\section*{The Airy sum for a single coherent film}

A film between an ambient and a substrate reflects a plane wave at both of its faces, and the part that enters the film returns to each face again and again. This page derives the amplitude reflection coefficient $r$ of the whole stack from Maxwell's equations. We first add up the internal reflections. We then solve the boundary conditions directly, which removes the convergence condition of the sum, and evaluate the result for a model of photoresist on silicon.

\subsection*{Premises and conventions}

\begin{enumerate}
\item \textbf{Geometry.} The ambient (medium 0) fills $z<0$, the film (medium 1) fills $0<z<d$, and the substrate (medium 2) fills $z>d$. The interfaces are flat, abrupt and laterally infinite, and carry no sheet currents.
\item \textbf{Media.} Each medium is linear, local, homogeneous, isotropic and non-magnetic. Its complex index is $N_j=n_j+i\kappa_j$, with $n_j>0$ and $\kappa_j\ge 0$, and its relative permittivity is $\varepsilon_j=N_j^2$. The ambient is transparent: $\kappa_0=0$.
\item \textbf{Light.} One monochromatic plane wave of vacuum wavelength $\lambda$ arrives from the ambient in the $xz$ plane, at an angle $0\le\theta_0<\pi/2$ to the normal. All waves in the stack therefore have fixed relative phases, and their amplitudes add; this is the meaning of \emph{coherent} here. No wave arrives from the depth of the substrate.
\item \textbf{Signs.} Physical fields are the real parts of complex amplitudes times $e^{-i\omega t}$. To pass to the time factor $e^{+i\omega t}$, take the complex conjugate of every formula, including $N_j$.
\end{enumerate}

We write $k_0=2\pi/\lambda$, and $Z_0$ for the impedance of vacuum.

\subsection*{Step 1: waves in one medium}

Under these premises the curl equations in medium $j$ read
\begin{equation}
\nabla\times\mathbf E=ik_0Z_0\mathbf H,\qquad
\nabla\times(Z_0\mathbf H)=-ik_0\varepsilon_j\mathbf E .
\label{eq:maxwell}
\end{equation}
The boundary conditions must hold at every point of both interfaces. All fields therefore share the lateral dependence of the incident wave, $e^{ik_0\xi x}$ with the real number $\xi=N_0\sin\theta_0$, and do not depend on $y$. We omit this common factor from now on.

With $\partial_y=0$ and $\partial_x=ik_0\xi$, the six equations \eqref{eq:maxwell} separate into two sets of three. One has the electric field along $y$ (s polarization), the other the magnetic field along $y$ (p polarization). In each set we call the two tangential components $U(z)$ and $V(z)$:
\begin{equation}
\begin{aligned}
\text{s:}&\quad E_y=U, & -Z_0H_x&=V, & Z_0H_z&=\xi U,\\
\text{p:}&\quad Z_0H_y=U, & E_x&=V, & E_z&=-\xi U/\varepsilon_j .
\end{aligned}
\label{eq:fields}
\end{equation}
The last entry of each row is the $z$ component of a curl equation. Inserting it into the other two equations of the set gives the same system for both polarizations,
\begin{equation}
\frac{dU}{dz}=ik_0g_jV,\qquad
\frac{dV}{dz}=ik_0\frac{q_j^2}{g_j}U,\qquad
q_j^2=\varepsilon_j-\xi^2 ,
\label{eq:system}
\end{equation}
where $g_j=1$ for s and $g_j=\varepsilon_j$ for p. Since $U$ and $V$ are tangential field components, both are continuous at each interface.

Eliminating $V$ gives $U''=-k_0^2q_j^2U$. With constants $a$ and $b$, the solution is
\begin{equation}
\begin{aligned}
U&=a\,e^{ik_0q_jz}+b\,e^{-ik_0q_jz},\\
V&=Y_j\left(a\,e^{ik_0q_jz}-b\,e^{-ik_0q_jz}\right),\qquad Y_j=q_j/g_j .
\end{aligned}
\label{eq:waves}
\end{equation}
As a further premise we take $q_1\ne0$, so that the two exponentials in the film are independent.

The sign of the root $q_j$ has to be fixed. Because $\operatorname{Im}q_j^2=2n_j\kappa_j\ge0$, there is a root with
\begin{equation}
\operatorname{Re}q_j\ge0,\qquad \operatorname{Im}q_j\ge0 ,
\label{eq:branch}
\end{equation}
and we choose it. The wave with amplitude $a$ then advances or decays towards $+z$; we call it the forward wave and the other the backward wave. The angle in medium $j$ is defined by
\begin{equation}
N_j\sin\theta_j=\xi,\qquad N_j\cos\theta_j=q_j .
\label{eq:snell}
\end{equation}
The first relation is Snell's law. In an absorbing medium at oblique incidence $\theta_j$ is complex, and $\cos\theta_j$ stands for the number $q_j/N_j$.

We shall need the signs of $Y_j$. For s polarization $Y_j=q_j$. For p polarization we use $\varepsilon_j^*=q_j^{*2}+\xi^2$ to write
\begin{equation}
Y_j=\frac{q_j\varepsilon_j^*}{|\varepsilon_j|^2}
=\frac{|q_j|^2q_j^*+\xi^2q_j}{|\varepsilon_j|^2}.
\label{eq:Yp}
\end{equation}
In both cases $\operatorname{Re}Y_j$ is a positive multiple of $\operatorname{Re}q_j$, so $\operatorname{Re}Y_j\ge0$. In the ambient $q_0=N_0\cos\theta_0$, and $Y_0$ is real and positive.

\subsection*{Step 2: one interface}

Let a wave of unit amplitude in medium $i$ meet medium $j$. It produces a reflected wave $r_{ij}$ and a transmitted wave $t_{ij}$, with all amplitudes referring to $U$ at the interface. Continuity of $U$ and of $V$ requires
\begin{equation}
1+r_{ij}=t_{ij},\qquad Y_i(1-r_{ij})=Y_jt_{ij}.
\end{equation}
If the incoming wave is a backward wave, $V$ changes sign on both sides and the equations are the same. Their solution is the pair of Fresnel coefficients
\begin{equation}
r_{ij}=\frac{Y_i-Y_j}{Y_i+Y_j},\qquad t_{ij}=\frac{2Y_i}{Y_i+Y_j}.
\label{eq:fresnel}
\end{equation}
The denominators do not vanish. The sum $Y_0+Y_1$ has a positive real part. For $Y_1+Y_2$ to be zero, both real parts would have to be zero, and with them $\operatorname{Re}q_1$ and $\operatorname{Re}q_2$. Both permittivities would then be real, hence positive by premise 2, so that $\operatorname{Im}Y_1>0$ and $\operatorname{Im}Y_2\ge0$, which cannot cancel.

In terms of the angles \eqref{eq:snell}, the reflection coefficients are
\begin{equation}
r_{ij}^{\mathrm s}=\frac{N_i\cos\theta_i-N_j\cos\theta_j}{N_i\cos\theta_i+N_j\cos\theta_j},\qquad
r_{ij}^{\mathrm p}=\frac{N_j\cos\theta_i-N_i\cos\theta_j}{N_j\cos\theta_i+N_i\cos\theta_j}.
\end{equation}
Our p coefficients are ratios of magnetic fields, and in this convention $r_{ij}^{\mathrm p}=-r_{ij}^{\mathrm s}$ at normal incidence.

Exchanging the indices in \eqref{eq:fresnel} reverses the sign of $r_{ij}$. Together with $t_{ij}=1+r_{ij}$ this gives the Stokes relations
\begin{equation}
r_{10}=-r_{01},\qquad t_{01}t_{10}=(1+r_{01})(1-r_{01})=1-r_{01}^2 .
\label{eq:stokes}
\end{equation}
They are algebraic identities, so they hold for an absorbing film too. The square in \eqref{eq:stokes} is that of the complex number $r_{01}$, with no modulus taken.

\subsection*{Step 3: crossing the film}

By \eqref{eq:waves}, a forward wave that goes from $z=0$ to $z=d$ is multiplied by $e^{ik_0q_1d}$. A backward wave that goes from $z=d$ to $z=0$ is multiplied by the same factor. We define the phase thickness $\beta$ and the round-trip factor $X$ by
\begin{equation}
\beta=k_0q_1d=\frac{2\pi N_1d\cos\theta_1}{\lambda},\qquad X=e^{2i\beta}.
\label{eq:beta}
\end{equation}
A round trip adds the phase $2\operatorname{Re}\beta$ and scales the amplitude by $|X|=e^{-2\operatorname{Im}\beta}$, which is at most 1 by \eqref{eq:branch}.

The cosine stands in the numerator because all waves are compared at the same $x$. For a transparent film with real $\theta_1$ the same factor follows from rays. A round trip has the optical length $2N_1d/\cos\theta_1$ and ends a distance $2d\tan\theta_1$ further along the surface. The wave reflected at the top covers the optical length $2d\tan\theta_1\,N_0\sin\theta_0$ to reach the same outgoing wavefront. By Snell's law the difference is
\begin{equation}
\frac{2N_1d}{\cos\theta_1}\left(1-\sin^2\theta_1\right)=2N_1d\cos\theta_1 ,
\end{equation}
and multiplication by $k_0$ gives $2\beta$.

\subsection*{Step 4: summing the internal reflections}

Give the incident wave unit amplitude at $z=0$, and sort the returning waves by the number $m$ of their reflections at the substrate. The wave with $m=0$ does not enter the film and has the amplitude $r_{01}$. The wave with $m=1$ enters ($t_{01}$), crosses the film ($e^{i\beta}$), is reflected ($r_{12}$), crosses back ($e^{i\beta}$) and leaves ($t_{10}$). Its amplitude is $t_{01}t_{10}r_{12}X$.

Each further wave makes one more reflection at the underside of the top interface, one more at the substrate, and one more round trip. It differs from its predecessor by the factor
\begin{equation}
w=r_{10}r_{12}X=-r_{01}r_{12}X .
\label{eq:w}
\end{equation}
The field equations are linear and the waves are coherent, so the amplitudes add:
\begin{equation}
r=r_{01}+t_{01}t_{10}r_{12}X\sum_{m=1}^{\infty}w^{m-1}.
\label{eq:series}
\end{equation}
The first $M$ terms of the geometric series sum to $(1-w^M)/(1-w)$, which tends to $1/(1-w)$ for $|w|<1$. Under that condition, and with \eqref{eq:stokes},
\begin{equation}
r=r_{01}+\frac{(1-r_{01}^2)r_{12}X}{1+r_{01}r_{12}X}
=\frac{r_{01}+r_{01}^2r_{12}X+r_{12}X-r_{01}^2r_{12}X}{1+r_{01}r_{12}X}.
\end{equation}
The two terms in $r_{01}^2$ cancel, leaving the Airy formula
\begin{equation}
\boxed{\;r=\frac{r_{01}+r_{12}\,e^{2i\beta}}{1+r_{01}r_{12}\,e^{2i\beta}},\qquad
\beta=\frac{2\pi N_1d\cos\theta_1}{\lambda}\;}
\label{eq:airy}
\end{equation}
It applies to each polarization with its own Fresnel coefficients; $\beta$ is the same for both.

The transmitted waves form a series with the same ratio $w$, starting from $t_{01}e^{i\beta}t_{12}$. The amplitude just inside the substrate is therefore
\begin{equation}
t=\frac{t_{01}t_{12}\,e^{i\beta}}{1+r_{01}r_{12}\,e^{2i\beta}}.
\label{eq:t}
\end{equation}
If the series \eqref{eq:series} is stopped after $m=M$, the partial sum $r^{(M)}$ misses the remainder
\begin{equation}
r-r^{(M)}=\frac{(1-r_{01}^2)r_{12}X}{1-w}\,w^M ,
\label{eq:remainder}
\end{equation}
so each additional wave multiplies the amplitude error by $w$.

To examine the condition $|w|<1$, use
\begin{equation}
|Y_i+Y_j|^2-|Y_i-Y_j|^2=4\operatorname{Re}(Y_iY_j^*).
\end{equation}
If $\operatorname{Re}q_1>0$, the right side is positive for the top interface, so $|r_{01}|<1$. For s polarization $Y_1$ and $Y_2$ both lie in the first quadrant, so $|r_{12}|\le1$ and the series converges. For p polarization, \eqref{eq:Yp} allows $\operatorname{Im}Y_j$ to have either sign, and this argument does not bound $|r_{12}|$. The next two steps establish \eqref{eq:airy} without any condition on $w$.

\subsection*{Step 5: solving the boundary conditions directly}

Let $a_0$ and $b_0$ be the forward and backward amplitudes in the ambient, and $a_1$ and $b_1$ those in the film, all referred to $z=0$. By premise 3 the substrate holds a single forward wave, whose amplitude at $z=d$ we call $a_2$. Continuity at $z=d$ gives
\begin{equation}
a_1e^{i\beta}+b_1e^{-i\beta}=a_2,\qquad
Y_1\left(a_1e^{i\beta}-b_1e^{-i\beta}\right)=Y_2a_2 .
\end{equation}
Eliminating $a_2$ leaves $(Y_1-Y_2)a_1e^{i\beta}=(Y_1+Y_2)b_1e^{-i\beta}$, and hence
\begin{equation}
b_1=r_{12}Xa_1,\qquad a_2=t_{12}e^{i\beta}a_1 .
\label{eq:bottom}
\end{equation}
Continuity at $z=0$ gives
\begin{equation}
a_0+b_0=a_1+b_1,\qquad Y_0(a_0-b_0)=Y_1(a_1-b_1).
\label{eq:top}
\end{equation}
Multiply the first equation by $Y_0$, then add and subtract the second:
\begin{equation}
\begin{aligned}
2Y_0a_0&=(Y_0+Y_1)a_1+(Y_0-Y_1)b_1,\\
2Y_0b_0&=(Y_0-Y_1)a_1+(Y_0+Y_1)b_1 .
\end{aligned}
\end{equation}
Dividing by $Y_0+Y_1$ and inserting \eqref{eq:bottom}, we obtain
\begin{equation}
t_{01}a_0=Da_1,\qquad t_{01}b_0=(r_{01}+r_{12}X)\,a_1,\qquad D=1+r_{01}r_{12}X .
\label{eq:direct}
\end{equation}
Provided that $D\ne0$, the ratio $b_0/a_0$ is \eqref{eq:airy} and the ratio $a_2/a_0$ is \eqref{eq:t}. The same equations give the field inside the film. For $a_0=1$ it is
\begin{equation}
U(z)=\frac{t_{01}}{D}\left[e^{ik_0q_1z}+r_{12}\,e^{ik_0q_1(2d-z)}\right],
\label{eq:inside}
\end{equation}
and $V(z)$ follows from \eqref{eq:waves}.

\subsection*{Step 6: energy balance and the denominator}

By \eqref{eq:fields}, the time-averaged Poynting flux along $z$ is $\operatorname{Re}(UV^*)/(2Z_0)$ for both polarizations. Differentiating with the help of \eqref{eq:system} gives, inside the film,
\begin{equation}
\frac{d}{dz}\operatorname{Re}(UV^*)
=-k_0\left[|V|^2\operatorname{Im}g_1+|U|^2\operatorname{Im}\frac{q_1^2}{g_1}\right]
=-k_0|\mathbf E|^2\operatorname{Im}\varepsilon_1 .
\end{equation}
For s polarization the last equality uses $|\mathbf E|^2=|U|^2$. For p polarization it uses $\operatorname{Im}(q_1^2/\varepsilon_1)=\xi^2\operatorname{Im}\varepsilon_1/|\varepsilon_1|^2$ and $|\mathbf E|^2=|V|^2+\xi^2|U|^2/|\varepsilon_1|^2$.

At $z=0$ we have $\operatorname{Re}(UV^*)=Y_0(|a_0|^2-|b_0|^2)$, because $Y_0$ is real. At $z=d$ we have $\operatorname{Re}(UV^*)=|a_2|^2\operatorname{Re}Y_2$. Integration across the film therefore yields
\begin{equation}
Y_0\left(|a_0|^2-|b_0|^2\right)=|a_2|^2\operatorname{Re}Y_2
+k_0\operatorname{Im}\varepsilon_1\int_0^d|\mathbf E|^2\,dz .
\label{eq:balance}
\end{equation}
Neither term on the right is negative.

Now suppose that $D=0$. Then \eqref{eq:direct} has a solution with $a_1\ne0$ and $a_0=0$. For this solution the left side of \eqref{eq:balance} is $-Y_0|b_0|^2$, which forces $b_0=0$. Equations \eqref{eq:top} with $Y_1\ne0$ then give $a_1=b_1=0$, a contradiction. Hence $D\ne0$, and \emph{the Airy formula holds for every thickness and both polarizations under premises 1 to 4 with $q_1\ne0$}, whether or not the series converges.

Setting $a_0=1$ and dividing \eqref{eq:balance} by $Y_0$ gives $R+T+A=1$, with
\begin{equation}
R=|r|^2,\qquad T=\frac{\operatorname{Re}Y_2}{Y_0}|t|^2,\qquad
A=\frac{k_0\operatorname{Im}\varepsilon_1}{Y_0}\int_0^d|\mathbf E|^2\,dz .
\label{eq:RTA}
\end{equation}
These are the fractions of the incident power that are reflected, passed into the substrate and absorbed in the film.

\subsection*{Consequences}

\paragraph{Thin and thick films.} At $d=0$ we have $X=1$. Multiplying the numerator and denominator of \eqref{eq:airy} by $(Y_0+Y_1)(Y_1+Y_2)$ turns them into $2Y_1(Y_0-Y_2)$ and $2Y_1(Y_0+Y_2)$. Thus $r=r_{02}$, the coefficient of the bare substrate. If $\operatorname{Im}q_1>0$ and $d\to\infty$, then $X\to0$ and $r\to r_{01}$, so the substrate drops out.

\paragraph{The swing curve.} The swing curve is the reflectance as a function of thickness. Write $r_{01}=\sigma e^{i\delta}$ and $r_{12}X=\rho e^{i\varphi}$, where $\sigma=|r_{01}|$ and
\begin{equation}
\rho=|r_{12}|e^{-2\operatorname{Im}\beta},\qquad \varphi=\arg r_{12}+2\operatorname{Re}\beta .
\end{equation}
The squared modulus of \eqref{eq:airy} is then
\begin{equation}
R=\frac{\sigma^2+\rho^2+2\sigma\rho\cos(\varphi-\delta)}{1+\sigma^2\rho^2+2\sigma\rho\cos(\varphi+\delta)}.
\label{eq:swing}
\end{equation}
For $\operatorname{Re}q_1>0$ the phase $\varphi$ advances by $2\pi$ when the thickness grows by
\begin{equation}
d_{\mathrm{per}}=\frac{\lambda}{2\operatorname{Re}q_1}.
\label{eq:period}
\end{equation}
In an absorbing film $\rho$ decreases with $d$, and the oscillation is damped.

In a transparent film with real $q_1$, $\rho$ is constant and $r_{01}$ is real. Take $r_{01}<0$, so that $\delta=\pi$, and $0<\rho<1$. Then \eqref{eq:swing} becomes
\begin{equation}
1-R=\frac{(1-\sigma^2)(1-\rho^2)}{1+\sigma^2\rho^2-2\sigma\rho\cos\varphi}.
\end{equation}
The reflectance is least at $\cos\varphi=1$ and greatest at $\cos\varphi=-1$, with
\begin{equation}
R_{\min}=\left(\frac{\sigma-\rho}{1-\sigma\rho}\right)^2,\qquad
R_{\max}=\left(\frac{\sigma+\rho}{1+\sigma\rho}\right)^2 .
\end{equation}
The substrate thus sets the positions of the extrema through $\arg r_{12}$ and their heights through $|r_{12}|$, while the period is independent of it.

\paragraph{Ellipsometric angles.} With the time factor of premise 4 we define $\Psi$ and $\Delta$ by
\begin{equation}
\frac{r^{\mathrm p}}{r^{\mathrm s}}=\tan\Psi\;e^{-i\Delta}.
\label{eq:ell}
\end{equation}
The thickness enters both coefficients through the same $X$. For real $q_1$, films whose thicknesses differ by a multiple of $d_{\mathrm{per}}$ therefore give the same $\Psi$ and $\Delta$ at a given wavelength and angle.

\subsection*{Numerical illustration: resist on silicon at 248 nm}

Take $\lambda=248$ nm, an ambient with $N_0=1$ and a resist of thickness $d=400$ nm. The photon energy, 5.00 eV, lies above the direct gap of silicon, 3.35 eV (compiled value, Tiago 2004), so we model the substrate as an absorber. We assume the round indices $N_1=1.8+0.01\,i$ for the resist and $N_2=1.6+3.6\,i$ for the substrate. All results below belong to this model stack.

At normal incidence $q_j=N_j$. At $\theta_0=70^\circ$, equations \eqref{eq:system}, \eqref{eq:branch} and \eqref{eq:snell} give
\begin{equation}
q_1=1.5353+0.0117\,i,\qquad
\cos\theta_1=0.8529+0.0018\,i .
\end{equation}
The table follows from \eqref{eq:fresnel}, \eqref{eq:beta}, \eqref{eq:w}, \eqref{eq:airy}, \eqref{eq:t} and \eqref{eq:RTA}. Phases are in radians.

\begin{center}
\begin{tabular}{lccc}
\hline
 & normal, s & $70^\circ$, s & $70^\circ$, p\\
\hline
$|r_{01}|$ & 0.286 & 0.636 & 0.162\\
$\arg r_{01}$ & $-3.133$ & $-3.138$ & $3.131$\\
$|r_{12}|$ & 0.725 & 0.764 & 0.686\\
$\arg r_{12}$ & $-2.330$ & $-2.453$ & $0.953$\\
$\operatorname{Re}\beta$ & 18.242 & 15.559 & 15.559\\
$\operatorname{Im}\beta$ & 0.101 & 0.119 & 0.119\\
$|w|$ & 0.169 & 0.383 & 0.087\\
$\arg r$ & $2.927$ & $-3.058$ & $0.947$\\
$R$ & 0.553 & 0.796 & 0.209\\
$T$ & 0.262 & 0.104 & 0.465\\
$A$ & 0.185 & 0.100 & 0.326\\
\hline
\end{tabular}
\end{center}

The last row comes from integrating the field \eqref{eq:inside}, and in each column $R+T+A=1$ up to rounding. The two oblique columns give $\Psi=27.1^\circ$ and $\Delta=130.5^\circ$ through \eqref{eq:ell}.

In all three columns $|w|<1$, so the series converges. At normal incidence the top reflection alone gives $|r^{(0)}|^2=0.0816$. Adding one, two and three internal waves gives 0.6615, 0.5415 and 0.5542, by \eqref{eq:remainder}, against $R=0.5533$ for the full sum.

Now vary the thickness at normal incidence. The period \eqref{eq:period} is 68.9 nm. A numerical search on \eqref{eq:swing} finds a maximum $R=0.562$ at $d=404.5$ nm and the next minimum $R=0.125$ at $d=439.1$ nm. The film absorbs the fraction $A=0.181$ at the first thickness and $A=0.380$ at the second. At fixed incident intensity, the mean power absorbed per unit volume is proportional to $A/d$. A thickness increase of 34.6 nm therefore raises the mean absorbed power density in the model resist by a factor of 1.93.

The reflectance $R$ and the absorbed fraction $A=1-R-T$ swing in opposite directions, as the plot against thickness shows for the model stack at normal incidence and $\lambda=248$ nm. Both oscillate with the period $d_{\mathrm{per}}=68.9$ nm, and each minimum of $R$ lies close to a maximum of $A$. From one period to the next, the thicker film absorbs more and the whole swing curve moves down.

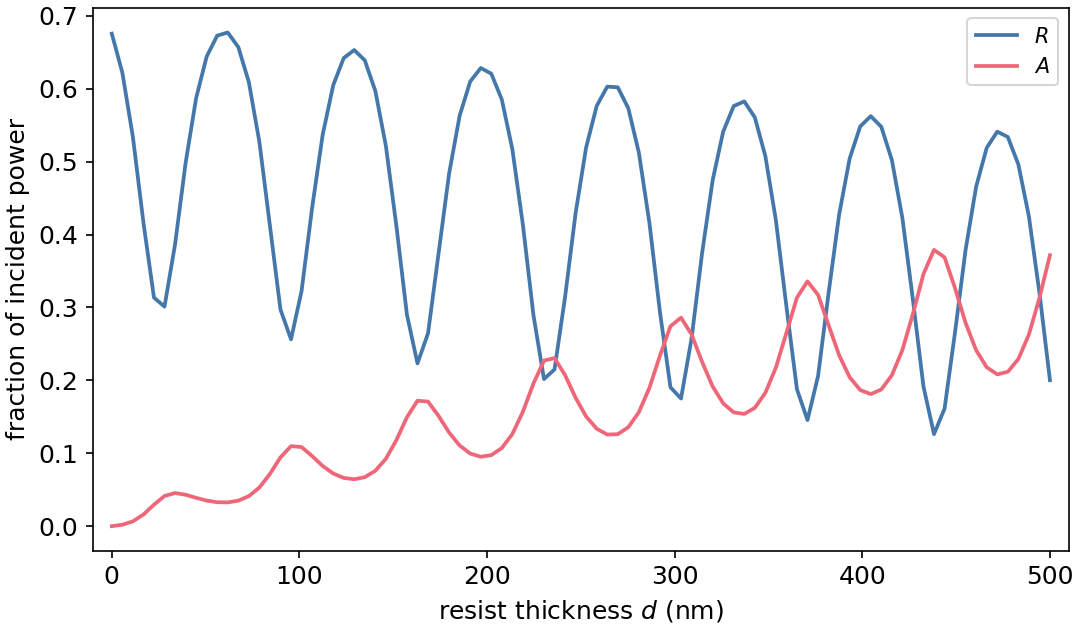

